## How does the missing-contact probability respond to dose, threshold and hole size?

**Question.** An underdosed EUV contact at the edge of the field has a mean of $N=$ 200 absorption events. It opens only if the count exceeds $n=rN$, with $r=$ 0.75. What happens to the probability of a missing contact if I change just one of these?

1. The dose rises, so that $N$ becomes 210, with $n$ fixed.
2. The threshold $n$ rises to 160, with $N$ fixed.
3. The hole area shrinks, so that $N$ becomes 160, with dose and required event density fixed.

## Answer

The first change lowers the probability; the other two raise it. I take the count $K$ as Poisson distributed and $n$ as an integer, here 150. In change 3, both $N$ and $n$ are taken as proportional to area, so $r$ stays fixed.

**The result behind the prediction**

The contact is missing when $K\le n$:

$$P=\sum_{k=0}^{n}p_k,\qquad p_k=\frac{e^{-N}N^k}{k!}.$$

Going down from $k=n$, the first ratio is $p_{n-1}/p_n=n/N=r$, and later ratios are smaller. Hence $p_{n-j}/p_n\le r^j$. For fixed $r<1$ and $N\to\infty$, each such quotient tends to $r^j$, so the sum tends to $p_n/(1-r)$ in ratio. Stirling's formula for $n!$ then gives

$$P\sim A=\frac{e^{-N\Phi(r)}}{(1-r)\sqrt{2\pi rN}},\qquad \Phi(r)=1-r+r\ln r.$$

The exponential alone is the Chernoff upper bound. Since $r^{k-n}\ge1$ for $k\le n$,

$$P\le r^{-n}\sum_{k=0}^{\infty}\frac{e^{-N}(rN)^k}{k!}=e^{-N\Phi(r)}.$$

**First by reasoning**

Write the exponent as $-N\Phi=-N+n-n\ln(n/N)$. Its slopes are

$$\left.\frac{\partial(-N\Phi)}{\partial N}\right|_n=-(1-r),\quad \left.\frac{\partial(-N\Phi)}{\partial n}\right|_N=-\ln r,\quad \left.\frac{\partial(-N\Phi)}{\partial N}\right|_r=-\Phi(r).$$

- **More dose:** the mean moves away from the threshold, so $P$ falls. The initial slope predicts a factor of 0.0821.
- **Higher threshold:** more counts now mean failure, so $P$ rises. The slope predicts a factor of 17.8.
- **Smaller hole:** the relative margin $1-r$ is unchanged, but the relative count fluctuation $1/\sqrt N$ grows, so $P$ rises. The slope predicts a factor of 3.93.

**Then by calculation**

For the original contact, $A=$ 1.38 × 10⁻⁴, the direct Poisson sum is $P=$ 1.31 × 10⁻⁴, and the Chernoff bound is 0.00106. The table gives each new probability divided by the original one.

| Change | Slope estimate | Ratio from $A$ | Ratio from Poisson sum |
|---|---|---|---|
| More dose | 0.0821 | 0.0599 | 0.0608 |
| Higher threshold | 17.8 | 15.5 | 15.1 |
| Smaller hole | 3.93 | 4.40 | 4.35 |

The differences between the first two columns of numbers follow from the formula:

- With more dose, $r$ falls and $1-r$ grows. The exponent steepens and the prefactor shrinks, so $P$ falls further than the slope predicts.
- With a higher threshold, $-\ln r$ shrinks along the way. This outweighs the larger prefactor, so the rise is smaller than predicted.
- With a smaller hole, the exponent is linear in $N$ at fixed $r$. The slope estimate therefore misses just the prefactor ratio $\sqrt{N/N'}$, where $N'$ is the new mean.

So a lower mean count does not by itself fix the response: you also have to say whether $n$ or $r$ is held constant.

How much does it matter which of the two is held constant as the mean count changes? The plot shows $P$ against $N$, from the Poisson sum at fixed $n=$ 150 and from the formula for $A$ at fixed $r=$ 0.75, with the Poisson sums for the original contact, more dose and the smaller hole as points. Both curves fall as $N$ grows, but the one at fixed $n$ is much steeper, so losing counts through a lower dose raises $P$ far more than losing the same number through a smaller hole.

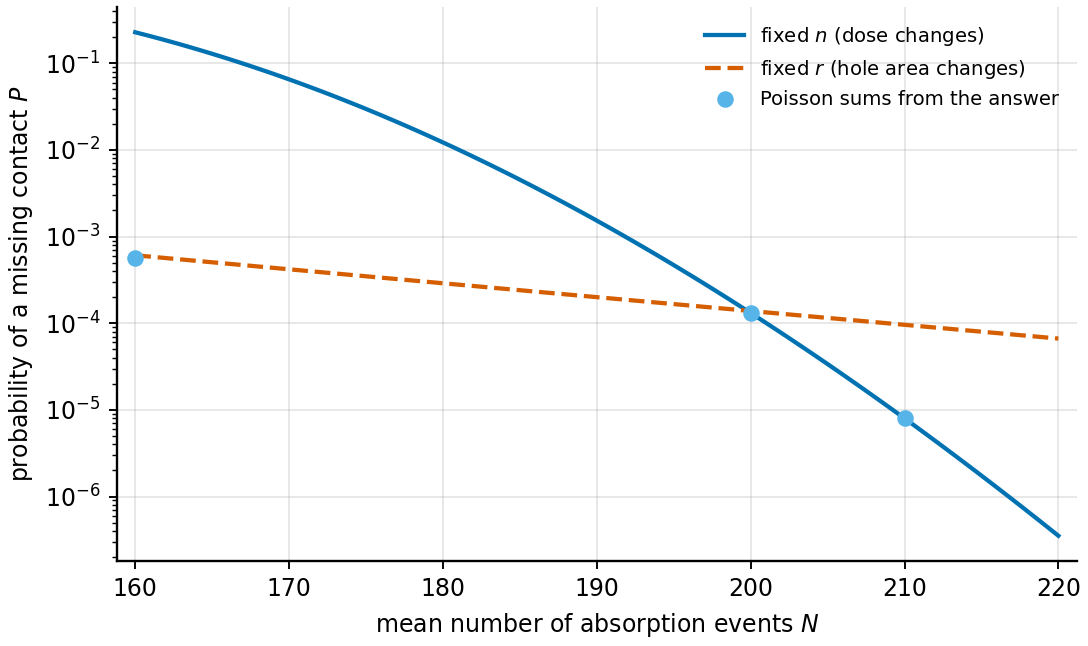

